# Thickness saturation of the bulk magnon spin Seebeck signal

A magnetic insulator film occupies $0<z<t$, and a metal layer of thickness $d$ occupies $t<z<t+d$. A temperature gradient along $z$ drives magnons towards the metal, where the inverse spin Hall effect turns the injected spin current into a voltage. The derivation gives this voltage as a function of $t$, first for any contact strength and then for a weak contact, where it varies as $L_m\tanh[t/(2L_m)]$.

## 1. Premises and conventions

All quantities are steady and depend on $z$ alone. Currents are positive along $+z$. The magnetization is uniform, lies in the film plane and is perpendicular to the direction $x$ along which the voltage is taken. The magnons form one population, and each carries angular momentum of magnitude $\hbar$ with the same sign along the magnetization axis. The quantity $j$ is the magnon number current density, so the spin current density is $\hbar j$. The symbol $e>0$ is the elementary charge.

1. **Linear transport.** Magnons and lattice share the temperature $T(z)$. The magnon chemical potential $\mu(z)$, an energy, vanishes in equilibrium with the lattice. The current is
$$j=-\sigma\frac{d\mu}{dz}-S\frac{dT}{dz},\tag{1}$$
with constant coefficients $\sigma>0$ and $S>0$.

2. **Uniform gradient.** The derivative $dT/dz$ is constant and has the same value for every film thickness compared. The thermal drive
$$j_0=-S\frac{dT}{dz}\tag{2}$$
is then a constant. It is positive when the temperature falls towards the metal.

3. **Relaxation.** The lattice removes excess magnons at a rate $g\mu$ per volume, with constant $g>0$:
$$\frac{dj}{dz}=-g\mu.\tag{3}$$

4. **Spin-blocking far surface.** No magnon current crosses $z=0$, so $j(0)=0$.

5. **Metal contact.** The temperature is continuous at $z=t$, so the interface has no thermal drive of its own. The current through it is
$$j(t)=G_i\,[\mu(t)-\mu_s(t)],\tag{4}$$
where $\mu_s=\mu_\uparrow-\mu_\downarrow$ is the spin accumulation of the metal and $\uparrow$ denotes electron spin along the angular momentum carried by a magnon. The difference in (4) is the free energy released when a magnon is absorbed and one electron flips from $\downarrow$ to $\uparrow$.

6. **Metal layer.** The metal is nonmagnetic, with conductivity $\sigma_c$, spin diffusion length $\lambda$ and spin Hall angle of magnitude $\theta$. No spin current leaves its outer surface. The voltage is computed to first order in $\theta$, and the magnetic film carries no charge current.

## 2. The metal as a spin load

Let $y=z-t$. Each spin channel of the metal has conductivity $\sigma_c/2$, so its electron number current is $J_{\uparrow,\downarrow}=-(\sigma_c/2e^2)\,d\mu_{\uparrow,\downarrow}/dy$. An electron carries $\pm\hbar/2$. The spin current in units of $\hbar$ is therefore
$$j_s=\frac{J_\uparrow-J_\downarrow}{2}=-\sigma_s\frac{d\mu_s}{dy},\qquad \sigma_s=\frac{\sigma_c}{4e^2}.\tag{5}$$

Spin relaxation in the metal gives $dj_s/dy=-(\sigma_s/\lambda^2)\mu_s$, hence $\mu_s''=\mu_s/\lambda^2$. The solution with $j_s=0$ at $y=d$ is
$$\mu_s(y)=\mu_s(0)\frac{\cosh[(d-y)/\lambda]}{\cosh(d/\lambda)},\qquad
j_s(y)=j_s(0)\frac{\sinh[(d-y)/\lambda]}{\sinh(d/\lambda)}.\tag{6}$$

Differentiating the first expression at $y=0$ gives
$$\mu_s(0)=R_s\,j_s(0),\qquad R_s=\frac{\lambda}{\sigma_s}\coth\frac d\lambda .\tag{7}$$

Conservation of angular momentum at the interface requires $j_s(0)=j(t)$. Inserting $\mu_s=R_s\,j(t)$ in (4) and solving for $j(t)$ yields
$$j(t)=G\,\mu(t),\qquad G=\frac{G_i}{1+G_iR_s}.\tag{8}$$

The metal thus enters the magnon problem through one constant $G$, which does not depend on $t$.

## 3. The magnon profile

With (2), the current (1) is $j=j_0-\sigma\mu'$. Because $j_0$ is constant, its derivative vanishes, and (3) becomes
$$\mu''=\frac{\mu}{L_m^2},\qquad L_m=\sqrt{\frac{\sigma}{g}}.\tag{9}$$

The gradient creates no magnon accumulation source in the interior. It enters through the two boundary conditions. Define
$$\tau=\frac{t}{L_m},\qquad \gamma=\frac{GL_m}{\sigma},\tag{10}$$
and write the general solution as
$$\mu(z)=\frac{j_0L_m}{\sigma}\left[a\cosh\frac z{L_m}+b\sinh\frac z{L_m}\right].$$

At the far surface, $j(0)=j_0(1-b)=0$, so $b=1$. At the contact, $j_0-\sigma\mu'(t)=G\mu(t)$ reads
$$1-a\sinh\tau-\cosh\tau=\gamma\,(a\cosh\tau+\sinh\tau),$$
which gives
$$a=-\frac{\cosh\tau-1+\gamma\sinh\tau}{\sinh\tau+\gamma\cosh\tau}.\tag{11}$$

The value at the contact follows by placing both terms over the common denominator:
$$a\cosh\tau+\sinh\tau=\frac{-\cosh^2\tau+\cosh\tau+\sinh^2\tau}{\sinh\tau+\gamma\cosh\tau}
=\frac{\cosh\tau-1}{\sinh\tau+\gamma\cosh\tau}.$$

The terms $\pm\gamma\sinh\tau\cosh\tau$ have cancelled in the numerator, and $\cosh^2\tau-\sinh^2\tau=1$ was used. Multiplication by $G$, with $(\cosh\tau-1)/\sinh\tau=\tanh(\tau/2)$, gives the injected current for any contact strength:
$$\boxed{\,j(t)=j_0\,\frac{\gamma\tanh(\tau/2)}{1+\gamma\coth\tau}\,}\tag{12}$$

## 4. The weak-contact law

A weak contact is one for which $\gamma\coth\tau\ll1$. The denominator of (12) then tends to one, and
$$\boxed{\,j(t)\simeq\frac{G\,j_0}{\sigma}\,L_m\tanh\frac{t}{2L_m}\,}\tag{13}$$

The factor 2 in the argument has a direct origin. For $G\to0$ both surfaces block the current, and (11) becomes $a=-\tanh(\tau/2)$. The profile is then
$$\mu(z)=\frac{j_0L_m}{\sigma}\,\frac{\sinh[(z-t/2)/L_m]}{\cosh[t/(2L_m)]}.\tag{14}$$

It is antisymmetric about the midplane: magnons accumulate at the contact and are depleted at the far surface. The distance from the node of $\mu$ to the contact is $t/2$.

**Thin films.** Put $u=t/(2L_m)$. Since $\tanh u\le u$, the derivative $1-\tanh^2u$ is at least $1-u^2$. Integration from zero gives $u-u^3/3\le\tanh u\le u$. Hence, within (13),
$$j(t)\to\frac{Gj_0}{2\sigma}\,t\qquad(t\ll L_m),\tag{15}$$
with a relative deficit of at most $t^2/(12L_m^2)$. The slope does not contain $L_m$.

**Thick films.** From $1-\tanh(\tau/2)=2/(e^\tau+1)$,
$$j(t)\to\frac{Gj_0}{\sigma}L_m\qquad(t\gg L_m),\tag{16}$$
with a relative deficit below $2e^{-t/L_m}$. Setting $\tanh(\tau/2)=f$ gives the thickness at which the current reaches a fraction $f$ of this plateau:
$$t_f=L_m\ln\frac{1+f}{1-f}.\tag{17}$$

**Lower limit of the linear range.** The ratio of (13) to (12) is $1+\gamma\coth\tau$, so the weak-contact law overestimates the current by the fraction $\gamma\coth\tau$. This fraction does not exceed a tolerance $\varepsilon>\gamma$ when
$$t\ge L_m\,\mathrm{artanh}\frac{\gamma}{\varepsilon}.\tag{18}$$

For $\tau\ll1$ the fraction tends to $\gamma/\tau=G/(gt)$. The linear law therefore requires $\gamma L_m\ll t\ll L_m$. If $t$ goes to zero at fixed $G>0$, (12) gives instead
$$j(t)\to\frac{j_0}{2}\,\frac{t^2}{L_m^2}.\tag{19}$$

In this last range the current is independent of $G$.

## 5. Which depth feeds the contact

The saturation can also be read from the response to a drive $j_d(z)$ that varies with depth. Equations (1) and (3) then give $\sigma\mu''-g\mu=j_d'$. Multiply by $v(z)=\cosh(z/L_m)$, which satisfies $\sigma v''=gv$, and integrate over the film. Integration by parts on both sides leaves
$$\big[v\,(\sigma\mu'-j_d)-\sigma\mu v'\big]_0^t=-\int_0^t v'j_d\,dz .$$

Here $\sigma\mu'-j_d=-j$. At $z=0$ both $j$ and $v'$ vanish. At $z=t$ the current is $j=G\mu$. Hence
$$\mu(t)\left[\frac{\sigma}{L_m}\sinh\tau+G\cosh\tau\right]=\frac1{L_m}\int_0^t\sinh\frac z{L_m}\,j_d(z)\,dz .\tag{20}$$

For $j_d=j_0$ the right-hand side is $j_0(\cosh\tau-1)$, which reproduces (12) by a second route. For a weak contact, (20) becomes
$$j(t)=\frac G\sigma\int_0^t\frac{\sinh(z/L_m)}{\sinh(t/L_m)}\,j_d(z)\,dz .\tag{21}$$

In a thick film the weight tends to $e^{-(t-z)/L_m}$ at fixed distance $t-z$ from the contact. Under a uniform drive, the layer within a distance $\ell$ of the contact then supplies the fraction $1-e^{-\ell/L_m}$ of the current. Material added many lengths $L_m$ away contributes an exponentially small amount, which is why the current saturates.

The comparison at equal gradient matters. If the temperature drop $\Delta T$ across the film were held fixed instead, then $j_0=S\,\Delta T/t$, and (13) would give a current proportional to $\tanh[t/(2L_m)]/t$. This tends to a constant for thin films and falls as $1/t$ for thick ones.

## 6. From spin current to voltage

The inverse spin Hall effect produces a charge current density along $x$ of magnitude $\theta e|J_\uparrow-J_\downarrow|=2e\theta|j_s|$. In open circuit, the charge current integrated over the metal thickness vanishes. The electric field along $x$ is independent of $y$, because the steady field is curl-free and nothing varies in the plane. Its magnitude $E$ satisfies
$$\sigma_cE\,d=2e\theta\int_0^d|j_s(y)|\,dy .$$

Integrating (6) gives $\int_0^d j_s\,dy=\lambda\tanh[d/(2\lambda)]\,j(t)$. For a distance $w$ between the voltage probes,
$$|V|=\frac{2e\theta w}{\sigma_c}\,\frac{\lambda}{d}\tanh\frac{d}{2\lambda}\;|j(t)|.\tag{22}$$

The prefactor does not contain $t$. The voltage therefore has the same thickness dependence as the injected current: (12) in general, and (13) for a weak contact.

## 7. Numerical illustration: a model of Pt on nickel ferrite films

The transport parameters below are assumed values of a model, and the resulting voltages are those of the model. Conductances are stated after multiplication by $e^2$, and the thermal coefficient after multiplication by $e$, which gives electrical units.

- **Ferrite film (assumed):** $L_m$ = 500 nm, $e^2\sigma$ = 10⁵ S/m, $eS$ = 5 A/(K m).
- **Interface (assumed):** $e^2G_i$ = 2 × 10⁹ S/m².
- **Metal (assumed):** $\sigma_c$ = 4 × 10⁶ S/m, $\lambda$ = 2 nm, $\theta$ = 0.1.
- **Given conditions:** $-dT/dz$ = 20 K/mm in every film, $d$ = 5 nm, $w$ = 5 mm.

Equation (7) gives $G_iR_s$ = 4.05 × 10⁻⁶, and (8) and (10) then give $\gamma$ = 0.0100. The drive is $ej_0$ = 1.00 × 10⁵ A/m². Equations (16) and (22) give a weak-contact plateau of 84.8 nV.

| $t$ (nm) | $t/L_m$ | Voltage from (13) (nV) | Voltage from (12) (nV) | Overestimate by (13) (%) |
|---|---|---|---|---|
| 100 | 0.200 | 8.45 | 8.05 | 5.07 |
| 500 | 1 | 39.2 | 38.7 | 1.31 |
| 1500 | 3 | 76.8 | 76.0 | 1.00 |
| 3000 | 6 | 84.4 | 83.6 | 1.00 |

From the first film to the second, the thickness grows by a factor of 5 and the voltage from (12) by a factor of 4.81. From the third to the fourth, the factors are 2 and 1.10.

By (17), the weak-contact voltage reaches a fraction 0.9 of its plateau at $t$ = 1470 nm. By (18), the weak-contact law stays within a tolerance of 0.1 for $t$ above 50.2 nm, a condition that all four films meet.

The weak-contact law (13) is compared with the full result (12) in the plot of voltage against film thickness, with $\gamma$ = 0.0100, a gradient of 20 K/mm and the other parameters fixed at the values listed above. The curves nearly coincide on the plateau and through most of the rise, but separate as $t$ decreases towards $\gamma L_m$ = 5.00 nm. Below this thickness the full result falls more steeply, approaching the quadratic law (19), while the weak-contact law stays linear.

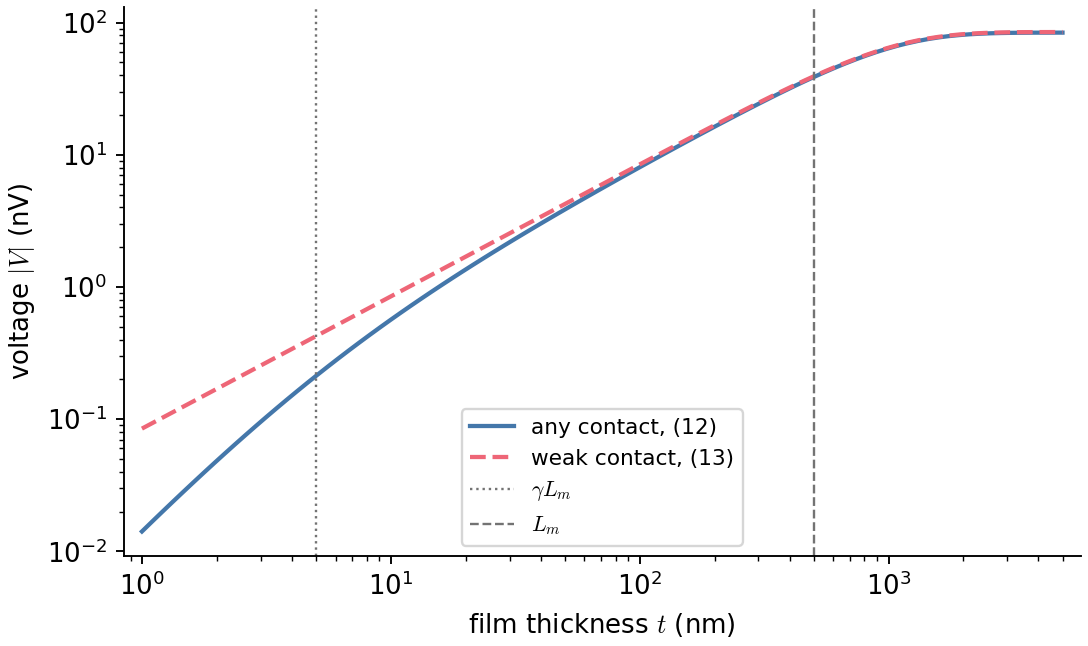

